# Reciprocity of the thermal influence matrix

## Problem

Several blocks in a stack of dies, attach layers and a base dissipate heat. The entry $R_{ij}$ of the thermal influence matrix is the average temperature rise of block $i$ per watt spread uniformly in block $j$.

1. Show that $R_{ij}=R_{ji}$ for blocks of unequal size in a layered body.
2. Show that $R$ is positive definite when the blocks are disjoint.
3. Compute $R$ for a model of a GaN transistor die and a silicon controller die on a shared copper base.

## Premises and conventions

**Body.** The body consists of finitely many connected pieces (layers, dies, base). Any two pieces are linked by a chain of contacts. The conductivity $\kappa(\mathbf r)$ is a symmetric, positive definite tensor, bounded above and bounded below by a positive constant. It may differ from piece to piece and vary within a piece, but it does not depend on temperature.

**Contacts.** Let the unit normal $\mathbf n$ point from piece $a$ to piece $b$. The heat flux $J$ through the contact, counted from $a$ to $b$, is continuous. At a resistive contact it obeys $J=g\,(T_a-T_b)$ with a fixed conductance per area $g>0$. At a perfect contact $T_a=T_b$.

**Cooling.** With the outward normal $\mathbf n$, the outer surface obeys
$$-\mathbf n\cdot\kappa\nabla T=h\,(T-T_c).$$
The coefficient $h(\mathbf r)\ge 0$ and the coolant temperature $T_c(\mathbf r)$ are fixed: neither responds to the block powers. The coefficient is positive on a part of the surface with nonzero area. Where $h=0$ the surface is insulated.

**Blocks.** Block $i$ occupies a region $B_i$ of volume $V_i>0$. It may extend over several pieces. Its indicator function $\chi_i$ is 1 inside $B_i$ and 0 outside. Power $P_i$ is released in it with the uniform density $P_i/V_i$.

**Regularity.** A steady field exists for each set of powers, and it is regular enough in each piece for the divergence theorem to apply to the products formed below.

## Solution, part 1: symmetry

### Step 1. The equations for the rise

Let $T$ be the steady field with the block powers on, and $T_0$ the field with them off, all other sources and $T_c$ being the same. The rise is $\theta=T-T_0$. Every equation is linear in the temperature, so subtraction removes $T_c$ and the other sources:

$$-\nabla\cdot(\kappa\nabla\theta)=\sum_j \frac{P_j}{V_j}\chi_j \quad\text{in each piece},$$

$$-\mathbf n\cdot\kappa\nabla\theta=h\,\theta \quad\text{on the outer surface}.$$

At a resistive contact $J=g(\theta_a-\theta_b)$, and at a perfect contact $\theta_a=\theta_b$, where $J=-\mathbf n\cdot\kappa\nabla\theta$ now denotes the flux that belongs to the rise.

Let $\theta_j$ be the rise per watt in block $j$ alone. Its source is $\chi_j/V_j$, and its unit is K/W. By linearity $\theta=\sum_jP_j\theta_j$. Averaging over block $i$ gives

$$\bar\theta_i=\sum_j R_{ij}P_j,\qquad R_{ij}=\frac1{V_i}\int_{B_i}\theta_j\,dV .$$

### Step 2. The energy identity

Take a test field $v$ that is regular in each piece and continuous across perfect contacts. It may jump at resistive contacts. Let $\theta$ satisfy the equations of Step 1 with source density $s$. In one piece $\Omega_m$, the product rule

$$\nabla\cdot(v\,\kappa\nabla\theta)=\nabla v\cdot\kappa\nabla\theta+v\,\nabla\cdot(\kappa\nabla\theta)$$

and the divergence theorem give

$$\int_{\Omega_m}v\,s\,dV=\int_{\Omega_m}\nabla v\cdot\kappa\nabla\theta\,dV-\oint_{\partial\Omega_m}v\,\mathbf n\cdot\kappa\nabla\theta\,dA .$$

Now add the pieces and sort the surface terms.

- **Outer surface.** There $-\mathbf n\cdot\kappa\nabla\theta=h\theta$, so the contribution is $\int h\,v\,\theta\,dA$.
- **Resistive contact.** Piece $a$ contributes $+v_aJ$ per area. The outward normal of piece $b$ is reversed, so piece $b$ contributes $-v_bJ$. The sum is $(v_a-v_b)J=g\,(v_a-v_b)(\theta_a-\theta_b)$.
- **Perfect contact.** The sum is again $(v_a-v_b)J$, which vanishes because $v_a=v_b$.

The result is

$$\int v\,s\,dV=E(v,\theta),$$

with

$$E(v,\theta)=\sum_m\int_{\Omega_m}\nabla v\cdot\kappa\nabla\theta\,dV+\int_{\text{contacts}}g\,(v_a-v_b)(\theta_a-\theta_b)\,dA+\int_{\text{outer}}h\,v\,\theta\,dA .$$

### Step 3. Exchange of the two fields

Because $\kappa$ is symmetric, $\nabla v\cdot\kappa\nabla\theta=\nabla\theta\cdot\kappa\nabla v$. The other two integrands are products of scalars. Hence $E(v,\theta)=E(\theta,v)$.

Each $\theta_i$ is itself an admissible test field. Put $v=\theta_i$ and $\theta=\theta_j$, whose source is $s=\chi_j/V_j$:

$$E(\theta_i,\theta_j)=\frac1{V_j}\int_{B_j}\theta_i\,dV=R_{ji}.$$

With the roles exchanged,

$$E(\theta_j,\theta_i)=\frac1{V_i}\int_{B_i}\theta_j\,dV=R_{ij}.$$

The left-hand sides are equal, so

$$\boxed{R_{ij}=R_{ji}}$$

No step used equal volumes, equal shapes or equal materials. The same factor $1/V_j$ that spreads one watt over block $j$ also forms the average over block $j$, and this makes the two integrals match.

The normalisation per watt matters. Per unit power *density* in block $j$, the average rise of block $i$ is $V_jR_{ij}$. In the reverse direction it is $V_iR_{ji}$. For $R_{ij}\neq0$ these two coefficients have the ratio $V_j/V_i$, so they agree only for equal volumes.

## Solution, part 2: positive definiteness

### Step 4. The quadratic form is an energy expression

For a column $p$ of block powers with the combined rise $\theta=\sum_jP_j\theta_j$, Step 3 and the linearity of $E$ in each argument give

$$p^{\mathsf T}Rp=\sum_{i,j}P_iP_j\,E(\theta_i,\theta_j)=E(\theta,\theta).$$

Written out,

$$E(\theta,\theta)=\sum_m\int_{\Omega_m}\nabla\theta\cdot\kappa\nabla\theta\,dV+\int_{\text{contacts}}g\,(\theta_a-\theta_b)^2dA+\int_{\text{outer}}h\,\theta^2dA\;\ge 0 ,$$

since $\kappa$ is positive definite, $g>0$ and $h\ge0$.

### Step 5. Zero occurs for zero power alone

Suppose $p^{\mathsf T}Rp=0$. Each of the three nonnegative terms then vanishes.

1. The first term forces $\nabla\theta=0$, so $\theta$ is constant in each piece.
2. The second term forces equal constants on both sides of a resistive contact. At a perfect contact they are equal by premise. The chain of contacts makes $\theta$ one constant in the whole body.
3. The third term forces $\theta=0$ where $h>0$. The constant is therefore zero.

With $\theta=0$ everywhere, the heat equation gives $\sum_jP_j\chi_j/V_j=0$. The blocks are disjoint, so inside $B_i$ this sum reduces to $P_i/V_i$. Hence $P_i=0$ for every $i$, and

$$\boxed{p^{\mathsf T}Rp>0\quad\text{for every } p\neq0 .}$$

The first part of this argument also shows that the rise is unique: the difference of two solutions with the same powers has zero source, so its $E$ vanishes and the difference is zero.

### Step 6. A bound on the coupling

Power in block $i$ alone gives $R_{ii}>0$. For two different blocks, choose $P_i=R_{jj}$ and $P_j=-R_{ij}$ as numerical components and set all others to zero. Then

$$p^{\mathsf T}Rp=R_{jj}\left(R_{ii}R_{jj}-R_{ij}^2\right)>0 ,$$

and therefore $R_{ij}^2<R_{ii}R_{jj}$.

## Solution, part 3: GaN die and silicon die on a shared base

### Model

The base is a plate of length $L=$ 40 mm, width $w=$ 10 mm and thickness $d=$ 2 mm. It represents the copper base with an assumed conductivity $k_b=$ 400 W/(m K). Its lower face is cooled with an assumed coefficient $h=$ 5000 W/(m² K), and its other free faces are insulated. The rise $u(x)$ in the base is taken to depend on the length coordinate $x$ alone.

Both dies span the full width. Die $j$ covers $a_j\le x\le b_j$, with length $l_j=b_j-a_j$, area $A_j=wl_j$ and thickness $t_j$. Each die is one block. Heat in the dies is taken to flow vertically, and their tops and sides are insulated. The attach layer has an assumed resistance $r=$ 10 mm² K/W for unit area.

| | Die 1 (GaN) | Die 2 (silicon) |
|---|---|---|
| $a_j$ in mm | 6 | 20 |
| $b_j$ in mm | 10 | 32 |
| $t_j$ in mm | 0.3 | 0.5 |
| $k_j$ in W/(m K) | 210 | 130 |

The die conductivities are compiled values (GaN: Toher 2017; silicon: Ioffe Institute), used here as fixed vertical conductivities. The model restricts the directions of heat flow, so its matrix is computed from its own equations, one heating at a time.

### Step 7. Coupling from die 1 to die 2

Power $P_j$ enters the base uniformly over $l_j$. The heat balance of a slice of the base is

$$-Su''+hw\,u=\begin{cases}P_j/l_j & a_j<x<b_j\\ 0&\text{elsewhere}\end{cases}\qquad S=k_bdw,\quad u'(0)=u'(L)=0 .$$

Define $m=\sqrt{h/(k_bd)}$, so that $hw=Sm^2$, and the averages over die $j$

$$C_j=\frac1{l_j}\int_{a_j}^{b_j}\cosh mx\,dx=\frac{\sinh mb_j-\sinh ma_j}{ml_j},$$

$$D_j=\frac1{l_j}\int_{a_j}^{b_j}\cosh m(L-x)\,dx=\frac{\sinh m(L-a_j)-\sinh m(L-b_j)}{ml_j}.$$

Heat die 1. To its right $u''=m^2u$ and $u'(L)=0$, so $u=U\cosh m(L-x)$. Multiply the heat balance by $\varphi=\cosh mx$, which obeys $\varphi''=m^2\varphi$ and $\varphi'(0)=0$, and integrate from 0 to a point $x\ge b_1$:

$$-S\,(u'\varphi-u\varphi')\big|_x=P_1C_1 .$$

The left-hand side equals

$$SmU\left[\sinh m(L-x)\cosh mx+\cosh m(L-x)\sinh mx\right]=SmU\sinh mL .$$

This fixes $U=P_1C_1/(Sm\sinh mL)$. Die 2 releases no heat, so no flux passes through its columns and they take the temperature of the base below them. Averaging $u$ over die 2 gives

$$R_{21}=\frac{C_1D_2}{Sm\sinh mL}.$$

### Step 8. Coupling from die 2 to die 1

Heat die 2. To its left $u=W\cosh mx$, because $u'(0)=0$. Multiply the heat balance by $\psi=\cosh m(L-x)$ and integrate from a point $x\le a_2$ to $L$:

$$S\,(u'\psi-u\psi')\big|_x=SmW\sinh mL=P_2D_2 .$$

Averaging $u$ over die 1 gives

$$R_{12}=\frac{D_2C_1}{Sm\sinh mL},$$

which equals $R_{21}$.

### Step 9. Self-heating entries

The integrations of Steps 7 and 8 apply to either die. With die $j$ heated, the base field is

$$u=\frac{P_jD_j\cosh mx}{Sm\sinh mL}\ (x\le a_j),\qquad u=\frac{P_jC_j\cosh m(L-x)}{Sm\sinh mL}\ (x\ge b_j).$$

Integrate the heat balance over the heated section, with $\bar u_j$ the average of $u$ there:

$$-S\left[u'(b_j)-u'(a_j)\right]+hwl_j\,\bar u_j=P_j .$$

Inserting the slopes at the two edges yields

$$\frac{\bar u_j}{P_j}=\frac1{hwl_j}\left[1-\frac{C_j\sinh m(L-b_j)+D_j\sinh ma_j}{\sinh mL}\right].$$

Inside the die, let $z$ be the height above the attach layer. The downward flux at $z$ carries the heat released above it, so

$$k_j\frac{\partial\theta}{\partial z}=\frac{P_j}{A_j}\,\frac{t_j-z}{t_j},\qquad \theta=u+\frac{rP_j}{A_j}+\frac{P_j}{k_jA_jt_j}\left(t_jz-\frac{z^2}{2}\right).$$

The average of the last bracket over $0\le z\le t_j$ is $t_j^2/3$. Therefore

$$R_{jj}=\frac{\bar u_j}{P_j}+\frac r{A_j}+\frac{t_j}{3k_jA_j}.$$

### Step 10. Numbers

The inputs give $m=$ 79.1 m⁻¹, $C_1=$ 1.21 and $D_2=$ 1.74. The matrix is

| Average rise in K/W | 1 W in GaN die | 1 W in silicon die |
|---|---|---|
| GaN die | 1.21 | 0.283 |
| silicon die | 0.283 | 0.794 |

The off-diagonal entries agree although the die areas are 40 mm² and 120 mm². The diagonal entries are positive, and the determinant $R_{11}R_{22}-R_{12}^2=$ 0.880 K²/W² is positive, so this matrix is positive definite.

The cooling coefficient $h$ is varied in the figure, which shows the matrix entries for the same dies, a base with $k_b=$ 400 W/(m K) and $d=$ 2 mm, and an attach resistance $r=$ 10 mm² K/W. At weak cooling all entries approach $1/(hwL)$, the rise per watt of a base at uniform temperature. As cooling gets stronger, the coupling $R_{12}$ falls increasingly below this value in proportion, while the self-heating entries stay above it.

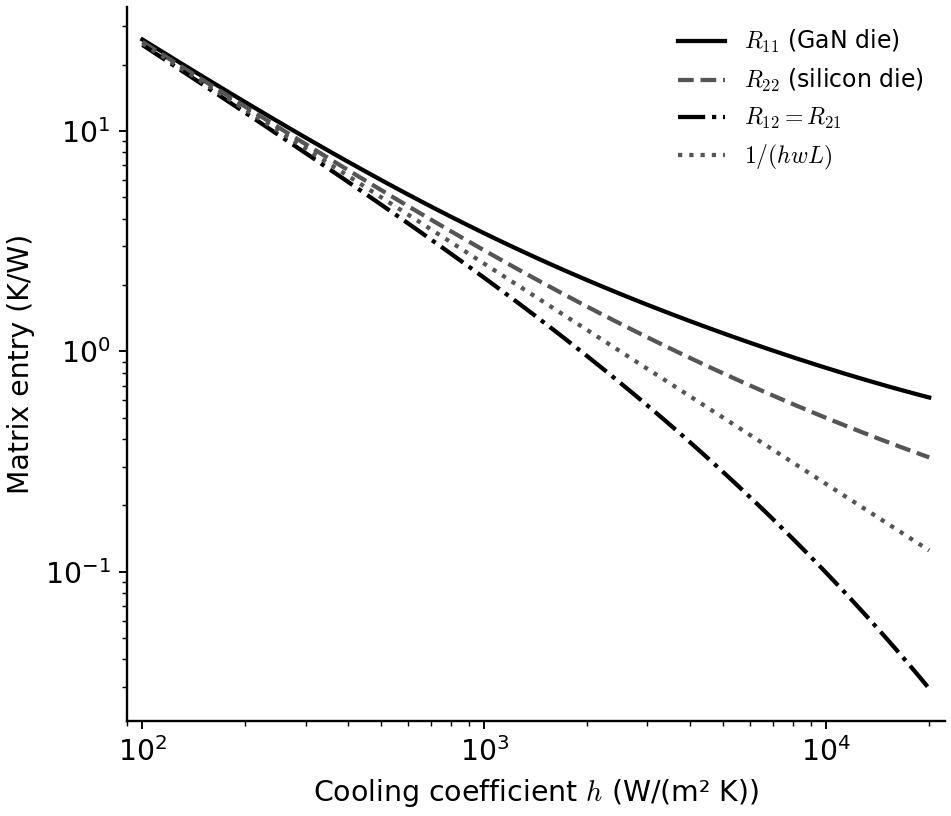

For $P_1=$ 15 W in the GaN die and $P_2=$ 4 W in the silicon die, the average rises are

- GaN die: $R_{11}P_1+R_{12}P_2=$ 19.3 K,
- silicon die: $R_{21}P_1+R_{22}P_2=$ 7.42 K.

**Answer.** In this model each watt in either die raises the average temperature of the other by 0.283 K.